Appendix A. Parity-forbidden p–d repulsion and the indirect gap of rocksalt oxides

A.1 Premises and conventions

A filled cation d level pushes a transverse anion p band upward wherever it lies below that band and the two mix. In the rocksalt structure parity forbids this mixing at the zone centre Γ but allows it at neighbouring wave vectors. The sections below derive the resulting rise of the transverse p bands along [100] and [111], and two sufficient conditions for an indirect gap. The anion p shell is O 2p in an oxide and S 3p in a sulfide, and the derivation is the same for both. It rests on five premises.

Premise 1 (structure). The cations occupy a face-centred cubic lattice of cube edge a, with one cation at the origin. The anions occupy the same lattice displaced by τ = (d, 0, 0), where d = a/2 is the nearest-neighbour distance. Each ion has six neighbours of the other kind at ±d along the cube axes, and twelve of its own kind at (±d, ±d, 0) and its permutations. The reciprocal lattice vectors are (π/d)(n₁, n₂, n₃), with three integers that are all even or all odd. The [100] line runs from Γ to X = (π/d)(1, 0, 0), and the [111] line from Γ to L = (π/2d)(1, 1, 1).

Premise 2 (electrons). The electrons move independently in a static, perfect crystal. Their Hamiltonian H has the full symmetry of the structure and no spin–orbit term. The basis is orthonormal and has nine real orbitals per formula unit. These are one cation s orbital, three anion p orbitals |x⟩, |y⟩, |z⟩, and five cation d orbitals: |xy⟩, |yz⟩, |zx⟩ and two independent combinations of |3x²−r²⟩, |3y²−r²⟩, |3z²−r²⟩. Sixteen electrons per formula unit, ten from the d shell and six from the p shell, fill the lowest eight bands.

Premise 3 (hopping). The hopping integrals have the two-centre form. Nearest neighbours are coupled by a p–d π integral V ≠ 0, a p–d σ integral Vσ and an s–p integral V_sp. Neighbouring anions are coupled by the p–p integrals Uσ and Uπ. The s orbitals of neighbouring cations are coupled by −U_s, with U_s > 0. All other hopping integrals are zero, and the five d orbitals share one energy.

Premise 4 (levels). The zero of energy is the p level at Γ. The d level lies at −D, with D > 0. The s level at Γ lies at E₀, above every eigenvalue that the p–d block of H has at any wave vector.

Premise 5 (p dispersion). The p–p integrals obey Uσ ≥ 0, −Uσ/5 ≤ Uπ ≤ 0 and 4Uσ + 12Uπ < D.

For a crystal of N cells, the Bloch sum of an orbital α is defined with the actual positions r of the sites that carry it:

|α, k⟩ = N^(−1/2) Σ_r exp(ik·r) |α, r⟩.  (A1)

A matrix element between two Bloch sums is then the sum of the hopping integrals, each multiplied by exp(ik·ρ), where ρ points from the site of the left orbital to that of the right one. We write s_x = sin(k_x d) and c_x = cos(k_x d), and likewise for y and z.

A.2 The parity selection rule

Let J be the inversion through the cation at the origin. It maps the cation lattice onto itself. It does the same to the anion lattice, because τ and −τ differ by the lattice vector (2d, 0, 0). It carries an orbital at r into the same orbital at −r, with a factor −1 for a p orbital and +1 for an s or d orbital. Replacing r by −r in (A1) gives

J|p, k⟩ = −|p, −k⟩,  J|d, k⟩ = +|d, −k⟩.  (A2)

Suppose that 2k is a reciprocal lattice vector K, so that −k = k − K. The extra phase exp(−iK·r) in (A1) equals 1 on every cation and exp(−iK·τ) on every anion. At such a wave vector the s and d Bloch sums are therefore even, and the p Bloch sums have the parity −exp(−iK·τ).

At Γ we have K·τ = 0 and at X we have K·τ = 2π, so the p Bloch sums are odd at both points. Since JHJ = H,

⟨p, k|H|d, k⟩ = ⟨p, k|JHJ|d, k⟩ = −⟨p, k|H|d, k⟩ = 0  at Γ and X.  (A3)

The same holds with s in place of d. This argument uses the symmetry alone, so it is independent of the size and range of the hopping. At L we have K·τ = π. There the p Bloch sums are even, and parity permits the mixing.

At Γ the spectrum thus consists of five states at −D, three at 0 and one at E₀. The highest filled level at Γ lies at 0 whatever the values of V and Vσ, and the direct gap at Γ is E₀.

A.3 Matrix elements at a general wave vector

Take an anion and the cation displaced from it by (d, 0, 0). In the two-centre form, orbitals couple when they have the same angular dependence about the bond axis. Thus |x⟩ couples to |3x²−r²⟩ and to |s⟩, while |y⟩ couples to |xy⟩ and |z⟩ to |zx⟩. This bond fixes the sign conventions:

V = ⟨y|H|xy⟩ = ⟨z|H|zx⟩,  Vσ = ⟨x|H|3x²−r²⟩,  V_sp = ⟨x|H|s⟩.

The reflection x → −x through the anion moves the cation to (−d, 0, 0). In each of these integrals it reverses the sign of one of the two orbitals, so the opposite bond has the opposite integrals. The two bonds together contribute the factor exp(ik_x d) − exp(−ik_x d) = 2i s_x. The bonds along y and z follow by permuting the axes.

Let T be the 3 × 5 block of H with p rows and d columns. From here on the kets denote Bloch sums at the wave vector k. The d state to which |x⟩ is coupled is

T†|x⟩ = −2i ( Vσ s_x |3x²−r²⟩ + V s_y |xy⟩ + V s_z |zx⟩ ),  (A4)

and T†|y⟩ and T†|z⟩ follow by cyclic permutation. All three sines vanish at Γ and at X, in agreement with (A3).

The three normalised orbitals |3x²−r²⟩, |3y²−r²⟩ and |3z²−r²⟩ add to zero. The squared norm of their sum is 3 plus six times their mutual overlap, so that overlap is −1/2. Taking scalar products of the states (A4) gives the 3 × 3 matrix M = TT†:

M_xx = 4V²(s_y² + s_z²) + 4Vσ² s_x²,
M_xy = (4V² − 2Vσ²) s_x s_y.  (A5)

The other elements follow by permutation. The same sum over opposite bonds gives the s–p elements,

⟨x|H|s⟩ = 2iV_sp s_x, and likewise for y and z.  (A6)

Two anions joined along the unit vector n have the integral (Uσ − Uπ)n_i n_j + Uπ δ_ij between their orbitals i and j. For i = j = x, the eight neighbours in the xy and zx planes each give (Uσ + Uπ)/2, and the four in the yz plane each give Uπ. The phases of the four neighbours in the xy plane add to 4c_x c_y, and similarly for the other planes. For i = x and j = y, the four neighbours in the xy plane give ±(Uσ − Uπ)/2, and their phases, weighted with these signs, add to −4s_x s_y. After the value at Γ is subtracted, as Premise 4 requires, the p block P of H has the elements

P_xx = 2(Uσ + Uπ)(c_x c_y + c_x c_z − 2) + 4Uπ(c_y c_z − 1),
P_xy = −2(Uσ − Uπ) s_x s_y.  (A7)

A.4 Reduction to two levels

Call a normalised combination u of the three p states transverse if its coefficient vector is perpendicular to (s_x, s_y, s_z). Along [100] and [111] this means perpendicular to k. By (A6), a transverse state has no coupling to the s orbital. Suppose that u is also an eigenvector of both P and M:

Pu = εu,  Mu = g²u.

Here ε is the energy that the state would have without p–d coupling, and g ≥ 0 is the norm of T†u. For g > 0 define the normalised d state w = T†u/g. Then Tw = Mu/g = gu. Since the d block of H is −D times the unit matrix and there is no s–d hopping,

Hu = εu + gw,  Hw = gu − Dw.

The states u and w therefore span a subspace that H maps into itself, and two eigenvalues of the full 9 × 9 matrix are the roots of

f(E) = (E − ε)(E + D) − g² = 0.  (A8)

With Δ = D + ε, the separation of the two uncoupled levels, these roots are

E± = (ε − D)/2 ± √(Δ²/4 + g²).  (A9)

For Δ > 0 the upper root is the one that tends to ε as g → 0. Its rise above the uncoupled p level is

δ = E₊ − ε = √(Δ²/4 + g²) − Δ/2.  (A10)

The lower root falls below −D by the same amount. For g = 0 the state u is itself an eigenstate with energy ε, which (A10) reproduces.

The gap depends on whether E₊ exceeds the value 0 that the band has at Γ. Because f(−D) = −g² is not positive, the lower root satisfies E₋ ≤ −D < 0. The product of the roots is f(0) = −εD − g². Hence E₊ is positive when this product is negative, and otherwise it is not. The necessary and sufficient condition for E₊ > 0 is

g² > −εD.  (A11)

A.5 The transverse band along [100]

Put k = (k, 0, 0) and θ = kd, so that θ runs from 0 at Γ to π at X. Then s_y = s_z = 0 and c_y = c_z = 1, and both P and M are diagonal. The states |y⟩ and |z⟩ are transverse and degenerate. By (A4) their partners are |xy⟩ and |zx⟩, so the repulsion on this line comes from the π integral. Equations (A5) and (A7) give

g² = 4V² sin²θ,  ε = −W(1 − cos θ),  W = 2Uσ + 6Uπ.  (A12)

The uncoupled band falls by 2W between Γ and X. Premise 5 ensures that W ≥ 0 and that Δ ≥ D − 2W > 0. The rise (A10) becomes

δ(k) = √(Δ²/4 + 4V² sin²(kd)) − Δ/2,  Δ = D − W(1 − cos kd).  (A13)

If the uncoupled band is flat (W = 0), then Δ = D and the band energy is the rise itself:

E₊(k) = δ(k) = √(D²/4 + 4V² sin²(kd)) − D/2.  (A14)

The rise vanishes at Γ and at X, the two points where parity forbids the mixing, and is positive everywhere between them. For the flat band it peaks halfway, at kd = π/2, with the value √(D²/4 + 4V²) − D/2. In that case any nonzero V lifts the band above its value at Γ.

A.6 Threshold and position of the maximum along [100]

For W > 0 the repulsion competes with the downward dispersion of the uncoupled band. Insert (A12) into (A11), write sin²θ = (1 − cos θ)(1 + cos θ), and divide by 1 − cos θ, which is positive away from Γ. The band lies above its value at Γ where

4V²(1 + cos θ) > WD.

The left side decreases steadily from 8V² at Γ to zero at X. Such points therefore exist if

8V² > WD,  (A15)

and none exist otherwise.

The curvature at Γ gives the same threshold. To order θ², equation (A8) reads (E + Wθ²/2)D = 4V²θ², so that

E₊ = (4V²/D − W/2) θ² + O(θ⁴).  (A16)

Below the threshold, define the transverse hole mass by E₊ = −ħ²k²/(2m_h) to this order. Then

m_h = ħ² / [ d² (W − 8V²/D) ].  (A17)

The repulsion increases this mass, which diverges at 8V² = WD. Beyond the threshold Γ is a local minimum of the transverse band along the line.

When (A15) holds, the maximum can be found in closed form. Put η = E + D and complete the square in cos θ in (A8):

f = 4V² [ cos θ − Wη/(8V²) ]² + h(η),
h(η) = η(η − D + W) − 4V² − W²η²/(16V²).

We look for an energy at which h vanishes. The substitution η = 8V²/ζ gives

h = −(4V²/ζ²) [ (ζ + D − W)² − (D² − 2WD + 16V²) ].

This is zero at ζ = Q + W, where

Q = √(D² + 2(8V² − WD)) − D  (A18)

is positive by (A15). Squaring Q + D gives 16V² = Q² + 2QD + 2WD. The corresponding energy, 8V²/(Q + W) − D, and the angle at which the square in f vanishes are then

E* = Q² / [2(Q + W)],  cos θ* = W/(Q + W).  (A19)

To show that this is the maximum, evaluate f at E* for any θ:

(E* − E₊)(E* − E₋) = 4V²(cos θ − cos θ*)² ≥ 0.

The factor E* − E₋ is positive, because E* > 0 > E₋. Hence E₊ ≤ E* on the whole line, with equality at θ = θ*. As the threshold is approached from above at fixed W > 0, Q tends to zero and the maximum moves continuously into Γ. For W = 0, equation (A19) gives θ* = π/2 and E* = Q/2, which is the peak of (A14).

A.7 The transverse band along [111]

Now put k_x d = k_y d = k_z d = θ, with θ running from 0 at Γ to π/2 at L. Each of the matrices P and M then has three equal diagonal elements and equal off-diagonal elements. For such a matrix, every vector whose components add to zero is an eigenvector, and its eigenvalue is the diagonal element minus the off-diagonal one. These vectors are the transverse states, so Section A.4 applies.

From (A5), M_xx = (8V² + 4Vσ²) sin²θ and M_xy = (4V² − 2Vσ²) sin²θ. From (A7), P_xx = −(4Uσ + 8Uπ) sin²θ and P_xy = −2(Uσ − Uπ) sin²θ. The differences are

g² = G sin²θ,  G = 4V² + 6Vσ²,
ε = −W′ sin²θ,  W′ = 2Uσ + 10Uπ.  (A20)

Premise 5 gives 0 ≤ W′ ≤ W. The uncoupled band therefore stays at or below its value at Γ, and Δ is again positive. Both g² and ε are proportional to sin²θ, so (A11) takes the same form at every point of the line other than Γ:

4V² + 6Vσ² > W′D.  (A21)

When this holds, E₊ is positive, and (A8) can be solved for the sine:

sin²θ = E₊(E₊ + D) / [ G − W′(E₊ + D) ].

The left side and the numerator are positive, so the denominator is positive too. The numerator grows with E₊ and the denominator does not. Hence E₊ increases steadily with sin²θ and is greatest at L, where

E_L = √((D − W′)²/4 + G) − (D + W′)/2.  (A22)

The two thresholds can be compared. If 3Vσ² ≥ 2V², then G ≥ 8V². Together with W′ ≤ W, this shows that (A15) then implies (A21): the band rises above Γ along [111] whenever it does so along [100].

A.8 The gap

It remains to locate the conduction-band minimum. Summing over the twelve cation neighbours gives the diagonal element of the s state,

ε_s = E₀ + 4U_s (3 − c_x c_y − c_y c_z − c_z c_x).  (A23)

Each product of cosines is at most 1. For all three to equal 1, the cosines must be all +1 or all −1, which by Premise 1 makes k a reciprocal lattice vector, equivalent to Γ. So ε_s > E₀ at every other point of the zone. By the variational principle, the highest eigenvalue of H is at least as large as the diagonal element ε_s, and at Γ it equals E₀. The ninth band, which is the empty one, therefore has its minimum E₀ at Γ and nowhere else.

By Cauchy's interlacing theorem for Hermitian matrices, the eighth eigenvalue of H does not exceed the highest eigenvalue of its 8 × 8 p–d block. By Premise 4 that eigenvalue lies below E₀, so the eight filled bands are separated from the empty band by a gap. The energy E₊ is an eigenvalue both of H and of the p–d block. It therefore lies below E₀ and belongs to a filled band.

Let E_v be the highest filled energy in the whole zone, so that the fundamental gap is E_g = E₀ − E_v. Since E_v is at least as large as any value of E₊,

E_g ≤ E₀ − E* < E₀  if 8V² > WD,
E_g ≤ E₀ − E_L < E₀  if 4V² + 6Vσ² > W′D.  (A24)

In either case E_v is positive, whereas the highest filled level at Γ is 0. The valence-band maximum then lies away from Γ while the conduction-band minimum stays at Γ, and the gap is indirect. Under Premises 1 to 5, each of the two inequalities is a sufficient condition for an indirect gap. The energies E* and E_L are maxima along their own lines, and so they are lower bounds on the amount by which the fundamental gap falls short of the direct gap at Γ.

A.9 Numerical illustration: a model of high-pressure rocksalt CdS

Take the d, p and s orbitals to be Cd 4d, S 3p and Cd 5s. The length scale comes from the compiled lattice constants of wurtzite CdS, a_w = 4.136 Å and c_w = 6.714 Å (Biswas 2022). The hexagonal cell holds two formula units, so the volume per formula unit is √3 a_w² c_w/4 = 49.7 Å³. The volume in the high-pressure phase is assumed to be 0.8 of this. In rocksalt the volume per formula unit is a³/4 = 2d³, which gives d = 2.71 Å.

The energies are assumed parameters: D = 8 eV, V = 0.5 eV, Vσ = −1.0 eV, Uσ = 0.5 eV and Uπ = −0.05 eV. They satisfy Premise 5 and give W = 0.70 eV and W′ = 0.50 eV. The parameters E₀, U_s and V_sp are taken to satisfy Premises 3 and 4. They need no values, because they do not enter E₊. All the results below belong to this model.

For a flat p band, (A14) would place a maximum 0.123 eV above the level at Γ, halfway to X, at k = 0.580 Å⁻¹. With the p dispersion included, (A10), (A12) and (A20) give the following energies.

Point: ε (eV), δ (eV), E₊ (eV)
Γ: 0, 0, 0
[100], θ = π/4: -0.205, 0.064, -0.141
[100], θ = π/2: -0.700, 0.135, -0.565
[100], θ = 3π/4: -1.195, 0.073, -1.122
X: -1.400, 0, -1.400
[111], θ = π/4: -0.250, 0.428, 0.178
L: -0.500, 0.839, 0.339

Along [100], 8V² = 2.0 eV² is smaller than WD = 5.6 eV², so the transverse band stays below its value at Γ. The repulsion raises its hole mass (A17) from 1.48 to 2.31 free-electron masses. The threshold (A15) lies at |V| = √(WD/8) = 0.837 eV. With a larger assumed coupling, V = 1.0 eV, equation (A19) would give a maximum E* = 0.044 eV at 0.25 of the distance from Γ to X.

Along [111], with the original parameters, G = 7.0 eV² exceeds W′D = 4.0 eV², so (A21) holds. The σ coupling is needed for this, since the π part 4V² = 1.0 eV² is smaller than W′D. At L, where |k| = √3π/(2d) = 1.00 Å⁻¹, the uncoupled band lies 0.50 eV below the level at Γ, and the repulsion raises it by 0.84 eV. At Γ parity holds the level fixed. The gap of the model is therefore indirect, and it is smaller than the direct gap at Γ by at least E_L = 0.34 eV.

The transverse band E₊ climbs from Γ to its highest value at L, although the uncoupled band ε falls in that direction. The figure shows both along L–Γ–X, with E₊ drawn for V = 0.5 eV and V = 1.0 eV at fixed D = 8 eV, Vσ = −1.0 eV, W = 0.70 eV and W′ = 0.50 eV. The curves meet at Γ and X, where parity forbids the mixing, and between these two points only the larger coupling lifts the band above its level at Γ.

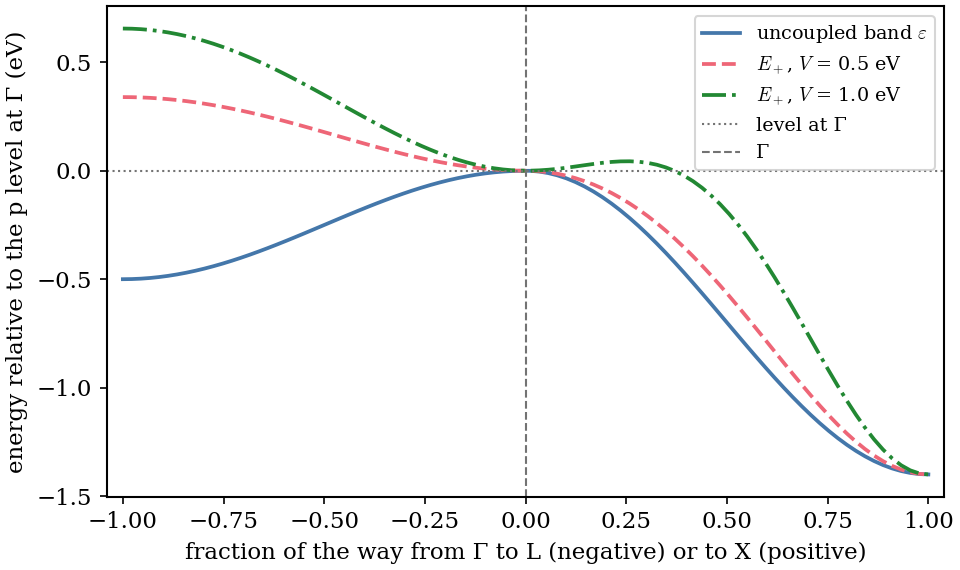

